# Emission current and collected charge of a trap in a GaN Schottky diode

## The diode, the signs and the result

I take an n-type GaN Schottky diode with an electron trap 0.6 eV below the conduction band. I want the current that flows while the trap empties at constant reverse bias, and the charge that this current carries in total.

**Geometry.** The metal occupies $x<0$, the depleted layer $0<x<W$, and the neutral semiconductor $x>W$. The area $A$ is wide enough for a one-dimensional treatment. The total band bending $V>0$ is the reverse bias plus the built-in potential, and it stays constant.

**Densities.** $N_0$ is the net positive space-charge density, in units of $q>0$, with all traps full. It is uniform. The trap density $N_t$ is uniform too, and each emitted electron raises the positive charge by $q$. This holds for a donor-like trap (neutral when full) and for an acceptor-like trap (negative when full), because $N_0$ already contains the charge of the full traps. Dilute means that I work to first order in $N_t/N_0$.

**Kinetics.** At $t=0$ all traps in the depleted layer are full. For $t>0$ they emit to the conduction band at the rate $e$, the same at every depth, and they do not recapture. The density of full traps then obeys $\dot n=-e\,n$, so

$$n(t)=N_t\,e^{-et}.$$

In the exponential, the base is Euler's number and the $e$ in the exponent is the rate.

**Sign of the current.** I count $i$ positive in the direction of the reverse current: electrons leave the semiconductor through the ohmic contact and reach the metal through the external circuit. A steady leakage current is subtracted, so no other charge crosses the metal–semiconductor interface.

The result to be derived twice is

$$i(t)=\tfrac12\,qAWN_t\,e\,e^{-et},\qquad Q=\int_0^\infty i\,dt=\tfrac12\,qAWN_t ,$$

where $W$ is the width at $t=0$.

## Route 1: charge on the metal at fixed voltage

Here I never follow an electron. I solve Poisson's equation for the whole layer, find the charge on the metal, and differentiate it with respect to time.

**Step 1: space charge.** At time $t$ the layer holds the uniform density

$$N(t)=N_0+N_t\left(1-e^{-et}\right).$$

The edge $W(t)$ may move. Since $N$ grows at fixed $V$, the layer shrinks, as step 2 shows. A shrinking layer takes in no fresh full traps, so $n(t)$ remains uniform inside it.

**Step 2: field and voltage.** Poisson's equation is $dE/dx=qN/\varepsilon$, and the field vanishes at the neutral edge. Hence

$$E(x)=-\frac{qN}{\varepsilon}(W-x).$$

The minus sign means that the field points towards the metal. The potential difference is

$$V=-\int_0^W E\,dx=\frac{qNW^2}{2\varepsilon},\qquad W(t)=\sqrt{\frac{2\varepsilon V}{qN(t)}} .$$

**Step 3: charge on the metal.** The field inside the metal is zero, so Gauss's law gives the metal charge $\varepsilon A E(0)=-qANW$. I call its magnitude $M$:

$$M=qANW=A\sqrt{2\varepsilon qVN}.$$

**Step 4: current.** Electrons reach the metal through the external circuit, so $i=dM/dt$. Since $M\propto\sqrt N$ at fixed $V$,

$$i=\frac{M}{2N}\frac{dN}{dt}=\frac{qAW(t)}{2}\,N_t\,e\,e^{-et}.$$

The factor $1/2$ comes from the square root. At fixed width, $M=qANW$ would grow in proportion to $N$. At fixed voltage the layer shrinks and cancels half of that growth.

**Step 5: dilute limit.** The width is $W(t)=W\sqrt{N_0/N(t)}$, with $W$ its value at $t=0$. The current already carries a factor $N_t$, so to first order I replace $W(t)$ by $W$:

$$i(t)=\tfrac12\,qAWN_t\,e\,e^{-et}.$$

**Step 6: charge.** The time integral follows from the end values of $M$, without the dilute limit:

$$\int_0^\infty i\,dt=M(\infty)-M(0)=qAWN_0\left(\sqrt{1+\frac{N_t}{N_0}}-1\right)=\frac{qAWN_t}{1+\sqrt{1+N_t/N_0}} .$$

For $N_t/N_0\to0$ the denominator tends to 2, and the charge becomes $Q=\tfrac12qAWN_t$. This completes the first derivation.

## Route 2: counting electrons and their induced charge

Now I leave the total space charge aside. I ask how much charge one emitted electron drives through the circuit, and then I add up the electrons.

**Step 1: two plates.** I treat the metal surface at $x=0$ and the neutral edge at $x=W$ as conducting plates in fixed positions, held at a fixed potential difference. Poisson's equation is linear. The applied voltage and the fixed ions therefore contribute a part of the plate charge that does not change when an electron moves. To find the part that changes, I set both plates to the same potential and keep just the moving charge.

**Step 2: a charged sheet.** Let a sheet with charge $s$ per area lie at depth $x$. The field is $E_1$ between the metal and the sheet, and $E_2$ between the sheet and the edge. Equal plate potentials and Gauss's law require

$$E_1x+E_2(W-x)=0,\qquad \varepsilon(E_2-E_1)=s .$$

The solution is

$$E_1=-\frac{s}{\varepsilon}\left(1-\frac{x}{W}\right),\qquad E_2=\frac{s}{\varepsilon}\frac{x}{W}.$$

The metal thus carries the induced charge $\varepsilon E_1=-s(1-x/W)$ per area.

**Step 3: one electron.** A uniform sheet is a superposition of electrons at equal depth. By translation along the plates, each of them induces the same total charge on the metal. For one electron of charge $-q$ at depth $x$ this is

$$q_{\text{metal}}(x)=+q\left(1-\frac{x}{W}\right).$$

**Step 4: its journey.** After emission the field drives the electron from $x$ to the edge $W$, where its induced charge on the metal is zero. The metal charge has changed by $-q(1-x/W)$. Electrons carrying this charge came through the external circuit, so the contribution to the positive current has the time integral

$$\Delta Q(x)=q\left(1-\frac{x}{W}\right).$$

An electron emitted next to the metal counts with the full $q$, and one emitted next to the edge counts with nothing.

**Step 5: all electrons.** In the slice $dx$ and the interval $dt$, the mean number of emissions is $A\,dx\,N_t\,e\,e^{-et}dt$. I take the transit time to be short compared with $1/e$, so that each electron delivers its charge at the moment of emission. Then

$$i(t)=qAN_t\,e\,e^{-et}\int_0^W\left(1-\frac{x}{W}\right)dx=\tfrac12\,qAWN_t\,e\,e^{-et}.$$

The factor $1/2$ is now the mean of $1-x/W$ over a uniform distribution of depths.

**Step 6: charge.** Since $\int_0^\infty e\,e^{-et}dt=1$,

$$Q=\int_0^\infty i\,dt=\tfrac12\,qAWN_t .$$

This completes the second derivation.

**Where the other half goes.** The layer emits electrons with total charge of magnitude $qAWN_t$, and half of this passes through the circuit. The other half stays at the neutral edge and neutralises ions of density $N_0$ there. It fills a slice of thickness

$$\delta=\frac{WN_t}{2N_0}.$$

Route 1 gives the same shift: expanding $W(\infty)=W(1+N_t/N_0)^{-1/2}$ to first order yields $W-\delta$. The immobile plate of route 2 and the moving edge of route 1 are therefore consistent in the dilute limit.

## What each route assumes

**Both routes** use a one-dimensional layer with a sharp edge, no mobile charge stored inside it, constant voltage across it, uniform and initially full traps, one emission rate at all depths, no recapture, and a subtracted leakage current.

**Route 1** also assumes:

- The background density $N_0$ is uniform. This gives $V\propto NW^2$ and hence the square root.
- The charge follows the trap occupation without delay, so that the electrostatic solution holds at each instant.
- The dilute limit enters last, when $W(t)$ is replaced by $W$. Before that step the current formula holds for any ratio $N_t/N_0$.

**Route 2** also assumes:

- The neutral edge is a conducting plate that does not move. This is where the dilute limit enters, since the relative shift $\delta/W=N_t/(2N_0)$ vanishes with $N_t/N_0$.
- The transit time is short compared with $1/e$. The time course of the current needs this. The total charge does not, because $\Delta Q(x)$ depends on the two end points of the path.
- Emission is counted by its mean, so $i(t)$ is the mean current.

Route 2 does not need a uniform background, because the fixed ions dropped out in its first step. It needs uniform traps just for the final average. For a trap profile $N_t(x)$ the same count gives

$$Q=qA\int_0^W N_t(x)\left(1-\frac{x}{W}\right)dx .$$

## When traps next to the edge stay full

Both routes let the trap empty right up to $x=W$. I now relax this premise. Near the edge the trap level lies below the Fermi level of the neutral region, and there it stays full. In the model I let the occupation switch sharply where the two levels cross. With $\Delta$ the distance from the Fermi level up to the conduction band in the neutral region, and $E_t$ the trap depth, the crossing lies at the band bending

$$V_\lambda=\frac{E_t-\Delta}{q}.$$

The layer of full traps has the thickness $\lambda$ and the charge density $qN_0$, so $\lambda=\sqrt{2\varepsilon V_\lambda/(qN_0)}$. Emission is confined to $0<x<W-\lambda$.

**By route 2**, the count stops at $W-\lambda$:

$$Q_\lambda=qAN_t\int_0^{W-\lambda}\left(1-\frac{x}{W}\right)dx=\tfrac12\,qAWN_t\left(1-\frac{\lambda^2}{W^2}\right)=\tfrac12\,qAWN_t\left(1-\frac{V_\lambda}{V}\right).$$

**By route 1**, the fixed voltage requires $N_0W'^2+N_t(W'-\lambda)^2=N_0W^2$ for the final width $W'$. To first order,

$$W'-W=-\frac{N_t(W-\lambda)^2}{2N_0W}.$$

The change of the metal charge is

$$qA\left[N_0(W'-W)+N_t(W-\lambda)\right]=qAN_t\,\frac{(W-\lambda)(W+\lambda)}{2W},$$

which is the same $Q_\lambda$. The loss is quadratic in $\lambda/W$, because the electrons missing near the edge are those with the smallest weight $1-x/W$. The current is reduced by the same factor as the charge. The simple result is the case $V_\lambda/V\to0$.

## Numbers for the model diode

I set $N_0$ = 2 × 10¹⁶ cm⁻³, $N_t$ = 2 × 10¹⁴ cm⁻³, $A$ = 0.01 cm² and a reverse bias of 9 V. The built-in potential is an assumed 1 V. The contact normal is along the c axis, for which the compiled static dielectric constant is 10.4 at 300 K (Ioffe Institute). I keep this value, and with it $W$, at all temperatures of the model. The results below belong to this model diode.

The width is $W$ = 758 nm, and the collected charge is

$Q$ = 12.1 pC.

The full expression of route 1, without the dilute limit, is lower by 0.25 %.

For the rate I assume $e=bT^2\exp(-E_t/k_BT)$ with an assumed $b$ = 10⁶ s⁻¹ K⁻². The table gives the initial current $i(0)=eQ$ and the charge $Q(1-e^{-et_1})$ collected up to $t_1$ = 10 ms.

| $T$ (K) | $e$ (s⁻¹) | $i(0)$ (nA) | charge up to $t_1$ (pC) |
|---|---|---|---|
| 300 | 7.49 | 0.0910 | 0.877 |
| 320 | 36.4 | 0.442 | 3.70 |
| 340 | 148 | 1.79 | 9.37 |

The initial current rises with temperature in proportion to $e$. The charge integrated to infinite time does not depend on $e$, so it gives the trap density without knowledge of the rate:

$$N_t=\frac{2Q}{qAW}.$$

**Current sampled at one time.** If I record $i(t_1)$ at fixed $t_1$ while the temperature rises, then with $u=et_1$

$$i(t_1)=\frac{Q}{t_1}\,u\,e^{-u}.$$

The derivative of $u\,e^{-u}$ is $(1-u)e^{-u}$, so the maximum lies at $u=1$. The assumed rate law increases steadily with $T$, which makes this a single peak in temperature. Its height is $Q/(t_1\exp 1)$. For the model diode the peak lies at 334 K and reaches 0.447 nA.

Sampling the current at a fixed time $t_1$ while the temperature rises gives the curves in the figure, drawn for $t_1$ = 5, 10 and 20 ms with the trap depth $E_t$ = 0.6 eV, the rate prefactor $b$ and the charge $Q$ = 12.1 pC held fixed. Each curve has a single peak, and a later sampling time moves it to lower temperature and makes it lower, in proportion to $1/t_1$.

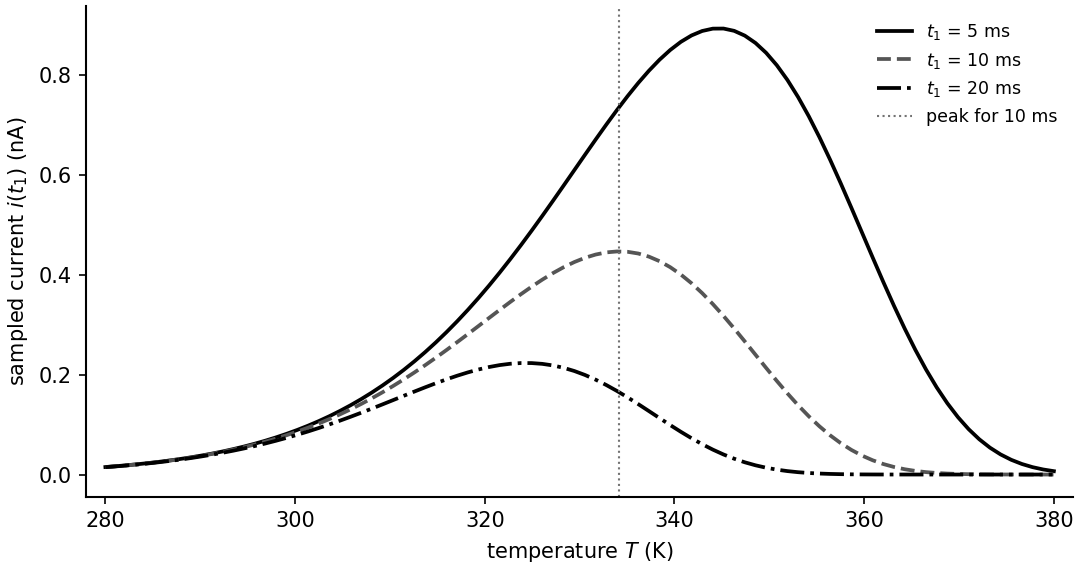

**Full traps near the edge.** With an assumed $\Delta$ = 0.1 eV at 300 K, the crossing lies at $V_\lambda$ = 0.500 V, and the layer of full traps is $\lambda$ = 170 nm thick. This is 22 % of $W$, but it lowers the charge by just 5.0 %, to $Q_\lambda$ = 11.5 pC. To obtain $N_t$ from a measured charge under these premises, I divide by the same factor:

$$N_t=\frac{2Q_\lambda}{qAW\,(1-V_\lambda/V)} .$$